\section*{The differential equation of $d^j$ and the spectrum of the symmetric top}

The reduced Wigner matrix elements $d^j_{m'm}(\beta)$ obey a second-order differential equation that coincides with the Schr\"odinger equation of a rigid symmetric top once two of its three angles are separated. The eigenfunctions of the top are therefore rotation matrix elements, and its energies follow from the angular momentum algebra.

\subsection*{Conventions}

The operators $\hat J_x,\hat J_y,\hat J_z$ are angular momenta in units of $\hbar$, with $[\hat J_x,\hat J_y]=i\hat J_z$ and cyclic permutations. The orthonormal states $|jm\rangle$ satisfy
\begin{equation}
\hat J^2|jm\rangle=j(j+1)|jm\rangle,\qquad \hat J_z|jm\rangle=m|jm\rangle ,
\end{equation}
where $j$ is a non-negative integer or half-integer and $m=-j,\dots,j$. We use the Condon--Shortley phases, in which the matrix elements of $\hat J_\pm=\hat J_x\pm i\hat J_y$ are real and non-negative.

Rotations are active and are labelled by Euler angles in the $z$-$y$-$z$ convention, $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$, with all three factors referring to the fixed laboratory axes. The ranges are $0\le\alpha,\gamma<2\pi$ and $0\le\beta\le\pi$. The Wigner matrices are
\begin{equation}\label{eq:D}
D^j_{m'm}(R)=\langle jm'|e^{-i\alpha\hat J_z}e^{-i\beta\hat J_y}e^{-i\gamma\hat J_z}|jm\rangle
=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma},
\end{equation}
where
\begin{equation}
d^j_{m'm}(\beta)=\langle jm'|U(\beta)|jm\rangle,\qquad U(\beta)=e^{-i\beta\hat J_y}.
\end{equation}
Since $-i\hat J_y=-(\hat J_+-\hat J_-)/2$ has a real matrix, its exponential does too, so $d^j_{m'm}$ is real. A prime on a function of $\beta$ means a derivative, while $m'$ is an index.

\subsection*{The differential equation}

We evaluate the matrix element of $\hat J^2U$ in two ways: from the eigenvalue of $\hat J^2$, and term by term from $\hat J^2=\hat J_x^2+\hat J_y^2+\hat J_z^2$.

\paragraph{Step 1: the $y$ component.}
Differentiating the exponential gives
\begin{equation}\label{eq:Jy}
U'=-i\hat J_yU,\qquad U''=-\hat J_y^2U .
\end{equation}
Each factor of $\hat J_y$ can thus be replaced by a derivative.

\paragraph{Step 2: rotating $\hat J_z$.}
Define $Z(\beta)=U\hat J_zU^\dagger$ and $X(\beta)=U\hat J_xU^\dagger$. Because $U$ commutes with $\hat J_y$, the commutation relations give
\begin{equation}
Z'=-iU[\hat J_y,\hat J_z]U^\dagger=X,\qquad X'=-iU[\hat J_y,\hat J_x]U^\dagger=-Z .
\end{equation}
Hence $Z''=-Z$, with $Z(0)=\hat J_z$ and $Z'(0)=\hat J_x$. The solution is
\begin{equation}
U\hat J_zU^\dagger=\hat J_z\cos\beta+\hat J_x\sin\beta .
\end{equation}
Multiply on the right by $U$ and solve for $\hat J_xU$. For $0<\beta<\pi$, where $\sin\beta\neq0$,
\begin{equation}\label{eq:Jx}
\hat J_xU=\frac{U\hat J_z-\cos\beta\,\hat J_zU}{\sin\beta}.
\end{equation}
Between $\langle jm'|$ and $|jm\rangle$, a factor $\hat J_z$ on the far right becomes $m$ and one on the far left becomes $m'$. Writing $d$ for $d^j_{m'm}(\beta)$, we obtain
\begin{equation}\label{eq:Jxel}
\langle jm'|\hat J_xU|jm\rangle=\frac{m-m'\cos\beta}{\sin\beta}\,d .
\end{equation}

\paragraph{Step 3: the square of the $x$ component.}
Multiply \eqref{eq:Jx} on the left by $\hat J_x$. The second term then contains $\hat J_x\hat J_zU$, which we reorder with $\hat J_x\hat J_z=\hat J_z\hat J_x-i\hat J_y$. By \eqref{eq:Jy} this gives $\hat J_x\hat J_zU=\hat J_z(\hat J_xU)+U'$, so that
\begin{equation}
\hat J_x^2U=\frac{(\hat J_xU)\hat J_z-\cos\beta\,\hat J_z(\hat J_xU)}{\sin\beta}-\cot\beta\;U' .
\end{equation}
In the matrix element, the fraction supplies the factor $(m-m'\cos\beta)/\sin\beta$ a second time. With \eqref{eq:Jxel},
\begin{equation}\label{eq:Jx2}
\langle jm'|\hat J_x^2U|jm\rangle=\frac{(m-m'\cos\beta)^2}{\sin^2\beta}\,d-\cot\beta\;d' .
\end{equation}

\paragraph{Step 4: adding the three terms.}
Acting to the left, $\hat J^2$ gives $j(j+1)$ and $\hat J_z^2$ gives $m'^2$. Together with \eqref{eq:Jy} and \eqref{eq:Jx2}, this yields
\begin{equation}
j(j+1)\,d=\frac{(m-m'\cos\beta)^2}{\sin^2\beta}\,d-\cot\beta\;d'-d''+m'^2d .
\end{equation}
Since $(m-m'\cos\beta)^2+m'^2\sin^2\beta=m'^2+m^2-2mm'\cos\beta$, we arrive at
\begin{equation}\label{eq:ode}
\boxed{\,d''+\cot\beta\;d'+\left[j(j+1)-\frac{m'^2+m^2-2mm'\cos\beta}{\sin^2\beta}\right]d=0\,}
\end{equation}
on $0<\beta<\pi$, for integer and half-integer $j$ alike.

\paragraph{A check for $j=1$.}
Here $\hat J_y$ has the eigenvalues $0,\pm1$, so $\hat J_y^3=\hat J_y$ and the exponential series sums to $U=1-i\hat J_y\sin\beta-\hat J_y^2(1-\cos\beta)$. Its element with $m'=m=1$ is $d^1_{11}=(1+\cos\beta)/2$. The two derivative terms in \eqref{eq:ode} each give $-\tfrac12\cos\beta$. The square bracket equals $2\cos\beta/(1+\cos\beta)$, so the last term gives $\cos\beta$, and the sum vanishes.

\subsection*{The Hamiltonian of the symmetric top}

The model of the top rests on three premises.
\begin{enumerate}
\item The body is rigid and free of external torques, and its centre of mass is at rest. Its principal moments of inertia about the body axes $\mathbf e_1,\mathbf e_2,\mathbf e_3$ are $I_1=I_2=I_\perp>0$ and $I_3=I_\parallel>0$.
\item Its orientation is the rotation $R$ that carries the laboratory axes into the body axes. A state is a single-valued, square-integrable function $\psi(R)$ on the rotation group SO(3). The constituent particles are treated as distinguishable and spinless, so no exchange condition is imposed on $\psi$.
\item For a classical kinetic energy $T_{\rm rot}=\tfrac12\sum_{ab}g_{ab}\dot q^a\dot q^b$, the Hamiltonian is $-\hbar^2/2$ times the Laplace--Beltrami operator of the metric $g_{ab}$:
\begin{equation}\label{eq:LB}
H=-\frac{\hbar^2}{2}\sum_{ab}\frac{1}{\sqrt g}\,\partial_a\!\left(\sqrt g\,g^{ab}\partial_b\right),
\end{equation}
where $g$ is the determinant and $g^{ab}$ the inverse of $g_{ab}$.
\end{enumerate}

\paragraph{Step 5: the kinetic energy.}
The angular velocity is the sum of the three Euler rates along their axes, $\boldsymbol\omega=\dot\alpha\,\mathbf e_z+\dot\beta\,\mathbf n+\dot\gamma\,\mathbf e_3$, where $\mathbf n=R_z(\alpha)\mathbf e_y$. Applying $R^{-1}$ gives the body components of these axes: $(-\sin\beta\cos\gamma,\ \sin\beta\sin\gamma,\ \cos\beta)$ for $\mathbf e_z$ and $(\sin\gamma,\ \cos\gamma,\ 0)$ for $\mathbf n$. Therefore
\begin{equation}
\begin{aligned}
\omega_1&=-\dot\alpha\sin\beta\cos\gamma+\dot\beta\sin\gamma,\\
\omega_2&=\dot\alpha\sin\beta\sin\gamma+\dot\beta\cos\gamma,\\
\omega_3&=\dot\alpha\cos\beta+\dot\gamma .
\end{aligned}
\end{equation}
The cross terms cancel in $\omega_1^2+\omega_2^2$, and $T_{\rm rot}=\tfrac12\sum_k I_k\omega_k^2$ becomes
\begin{equation}
T_{\rm rot}=\tfrac12I_\perp\left(\dot\beta^2+\dot\alpha^2\sin^2\beta\right)+\tfrac12I_\parallel\left(\dot\alpha\cos\beta+\dot\gamma\right)^2 .
\end{equation}

\paragraph{Step 6: the metric and its inverse.}
With the coordinates in the order $(\alpha,\beta,\gamma)$ we read off
\begin{equation}
(g_{ab})=\begin{pmatrix}
I_\perp\sin^2\beta+I_\parallel\cos^2\beta&0&I_\parallel\cos\beta\\
0&I_\perp&0\\
I_\parallel\cos\beta&0&I_\parallel
\end{pmatrix},\qquad g=I_\perp^2I_\parallel\sin^2\beta .
\end{equation}
The block belonging to $\alpha$ and $\gamma$ has determinant $I_\perp I_\parallel\sin^2\beta$. Inverting it, and using $\cot^2\beta=1/\sin^2\beta-1$ in $g^{\gamma\gamma}$, gives the non-zero elements
\begin{equation}
\begin{aligned}
g^{\alpha\alpha}&=\frac{1}{I_\perp\sin^2\beta},&
g^{\alpha\gamma}=g^{\gamma\alpha}&=-\frac{\cos\beta}{I_\perp\sin^2\beta},\\
g^{\beta\beta}&=\frac{1}{I_\perp},&
g^{\gamma\gamma}&=\frac{1}{I_\perp\sin^2\beta}+\frac1{I_\parallel}-\frac1{I_\perp}.
\end{aligned}
\end{equation}
Because $\sqrt g$ is a constant times $\sin\beta$, we take scalar products with the measure $d\Omega=\sin\beta\,d\alpha\,d\beta\,d\gamma$, whose total volume is $8\pi^2$.

\paragraph{Step 7: the operator.}
Define the rotational constants as energies,
\begin{equation}
A=\frac{\hbar^2}{2I_\parallel},\qquad B=\frac{\hbar^2}{2I_\perp},
\end{equation}
with $A$ belonging to the symmetry axis whichever moment is larger. The metric is independent of $\alpha$ and $\gamma$, so derivatives with respect to these angles pass through its elements in \eqref{eq:LB}. The $\beta$ term contains $(\sin\beta)^{-1}\partial_\beta\sin\beta\,\partial_\beta=\partial_\beta^2+\cot\beta\,\partial_\beta$. Collecting the terms,
\begin{equation}\label{eq:H}
H=-B\left[\partial_\beta^2+\cot\beta\,\partial_\beta+\frac{\partial_\alpha^2+\partial_\gamma^2-2\cos\beta\,\partial_\alpha\partial_\gamma}{\sin^2\beta}\right]-(A-B)\,\partial_\gamma^2 .
\end{equation}

\subsection*{Eigenfunctions and energies}

\paragraph{Step 8: separation.}
The operator \eqref{eq:H} commutes with $\partial_\alpha$ and $\partial_\gamma$, so we try $\psi=e^{iM\alpha}f(\beta)\,e^{iK\gamma}$. Increasing $\alpha$ or $\gamma$ by $2\pi$ returns the same orientation, and premise 2 then requires integer $M$ and $K$. With $\partial_\alpha\to iM$ and $\partial_\gamma\to iK$, the equation $H\psi=E\psi$ becomes
\begin{equation}
f''+\cot\beta\;f'+\left[\frac{E-(A-B)K^2}{B}-\frac{M^2+K^2-2MK\cos\beta}{\sin^2\beta}\right]f=0 .
\end{equation}
This is \eqref{eq:ode} with $j=J$, $m'=M$ and $m=K$, provided that the first term in the bracket equals $J(J+1)$. Thus $f=d^J_{MK}$ is a solution for every integer $J\ge\max(|M|,|K|)$. As $d^J_{MK}$ is real, \eqref{eq:D} identifies the full function as
\begin{equation}
e^{iM\alpha}\,d^J_{MK}(\beta)\,e^{iK\gamma}=D^{J*}_{MK}(R).
\end{equation}
For integer $J$ the matrices $D^J$ form a representation of SO(3), so their elements are smooth, single-valued functions on the whole group. The eigenvalue equation therefore extends by continuity to $\beta=0$ and $\beta=\pi$, where the Euler coordinates are singular.

\paragraph{Step 9: normalisation and completeness.}
The $D^J$ with $J=0,1,2,\dots$ are, up to equivalence, all the irreducible unitary representations of the compact group SO(3), and $d\Omega$ is its invariant measure. Schur's orthogonality relations, for dimension $2J+1$ and group volume $8\pi^2$, read
\begin{equation}
\int d\Omega\;D^{J_1*}_{M_1K_1}D^{J_2}_{M_2K_2}=\frac{8\pi^2}{2J_1+1}\,\delta_{J_1J_2}\delta_{M_1M_2}\delta_{K_1K_2}.
\end{equation}
The orthonormal eigenfunctions and their energies are consequently
\begin{equation}\label{eq:result}
\boxed{\;\psi_{JMK}=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J*}_{MK}(\alpha,\beta,\gamma),\qquad E_{JK}=BJ(J+1)+(A-B)K^2\;}
\end{equation}
with $J=0,1,2,\dots$ and $M,K=-J,\dots,J$. By the Peter--Weyl theorem, these functions form a complete set of square-integrable functions on SO(3). An eigenfunction of the self-adjoint operator $H$ with any other energy would be orthogonal to all of them and would vanish. Hence \eqref{eq:result} is the entire spectrum under premises 1--3.

\paragraph{Step 10: the meaning of the labels.}
Rotating the body by $R_0$ in the laboratory replaces $\psi(R)$ by $\psi(R_0^{-1}R)$. The representation property and unitarity, $D^{J*}_{MM'}(R_0^{-1})=D^J_{M'M}(R_0)$, give
\begin{equation}
\psi_{JMK}(R_0^{-1}R)=\sum_{M'}\psi_{JM'K}(R)\,D^J_{M'M}(R_0).
\end{equation}
This is the transformation law of a state $|JM\rangle$. The complex conjugate in \eqref{eq:result} thus makes $\psi_{JMK}$ a state with squared angular momentum $\hbar^2J(J+1)$ and laboratory $z$ component $\hbar M$. A rotation about the body axis $\mathbf e_3$ shifts $\gamma$ and is generated by $-i\hbar\,\partial_\gamma$, so $\hbar K$ is the component along the symmetry axis.

\paragraph{Step 11: degeneracies.}
The energy is independent of $M$ and of the sign of $K$. A pair $(J,|K|)$ therefore labels $2J+1$ states of equal energy if $K=0$, and $2(2J+1)$ if $K\neq0$. At fixed $J$ the energy rises with $|K|$ for a prolate top ($A>B$) and falls for an oblate top ($A<B$).

For a spherical top, $I_\parallel=I_\perp$ and $A=B$, so $K$ drops out as well. Since $J(J+1)$ increases strictly with $J$, different values of $J$ give different levels, with energies and degeneracies
\begin{equation}\label{eq:sph}
E_J=BJ(J+1),\qquad N_J=(2J+1)^2 .
\end{equation}
One factor $2J+1$ counts the values of $M$ and the other counts those of $K$.

Compared with a prolate top ($A>B$), an oblate top ($A<B$) has the levels of each $J$ in reverse order, as the plot of $E_{JK}/B$ against $A/B$ shows for $J=1$ and $J=2$. Each level is a straight line of slope $K^2$, so at fixed $B$ those with $K=0$ do not move. The lines of a given $J$ meet at the spherical top, $A=B$, where they form a single level of $(2J+1)^2$ states.

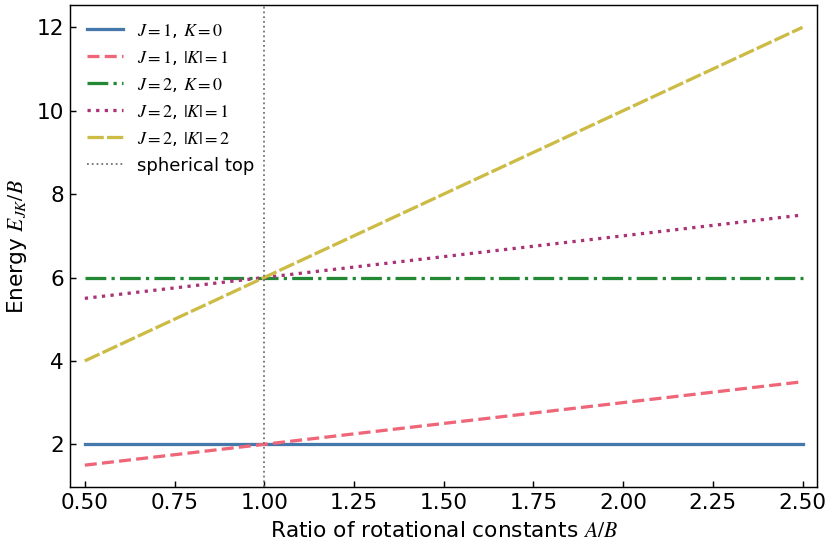

\subsection*{Numerical illustration: a rigid model of SiF$_4$}

We model SiF$_4$ as a regular tetrahedron of four labelled point masses $m_{\rm F}=18.998$ amu, with silicon at the centre and an assumed bond length $r=0.155$ nm. All numbers below belong to this model, with states counted as in premise 2.

Place the fluorine atoms at $r/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. These vectors sum to zero, so silicon sits at the centre of mass and contributes no moment of inertia. Summing over the four atoms $n$ gives $\sum_n x_{na}x_{nb}=\tfrac43r^2\delta_{ab}$ for the Cartesian components $a,b$. The inertia tensor is then
\begin{equation}
I_{ab}=m_{\rm F}\sum_n\left(r^2\delta_{ab}-x_{na}x_{nb}\right)=\tfrac83\,m_{\rm F}r^2\,\delta_{ab}.
\end{equation}
The model is a spherical top with moment of inertia 1.22 amu\,nm$^2$ and
\begin{equation}
A=B=\frac{3\hbar^2}{16\,m_{\rm F}r^2}.
\end{equation}
This gives $B=0.0172$ meV, or $B/h=4.15$ GHz. The lowest levels follow from \eqref{eq:sph}:

\begin{center}
\begin{tabular}{ccc}
$J$ & $E_J/h$ (GHz) & $N_J$\\
\hline
0 & 0 & 1\\
1 & 8.30 & 9\\
2 & 24.9 & 25\\
3 & 49.8 & 49\\
4 & 83.0 & 81
\end{tabular}
\end{center}

In thermal equilibrium at temperature $T$, the Boltzmann distribution gives level $J$ a population, relative to the ground level, of
\begin{equation}
w_J=(2J+1)^2\exp\left[-\frac{BJ(J+1)}{k_BT}\right].
\end{equation}
For continuous $J$, the derivative of $\ln w_J$ is $4/(2J+1)-(2J+1)B/k_BT$. It decreases monotonically, so $w_J$ has a single maximum, at $J^*=\sqrt{k_BT/B}-\tfrac12$. At $T=300$ K this is $J^*=38.3$. Comparison of the neighbouring integers shows that the most populated level is $J=38$. It lies 25.4 meV above the ground level, contains 5929 states, and has a population 2220 times that of the ground level.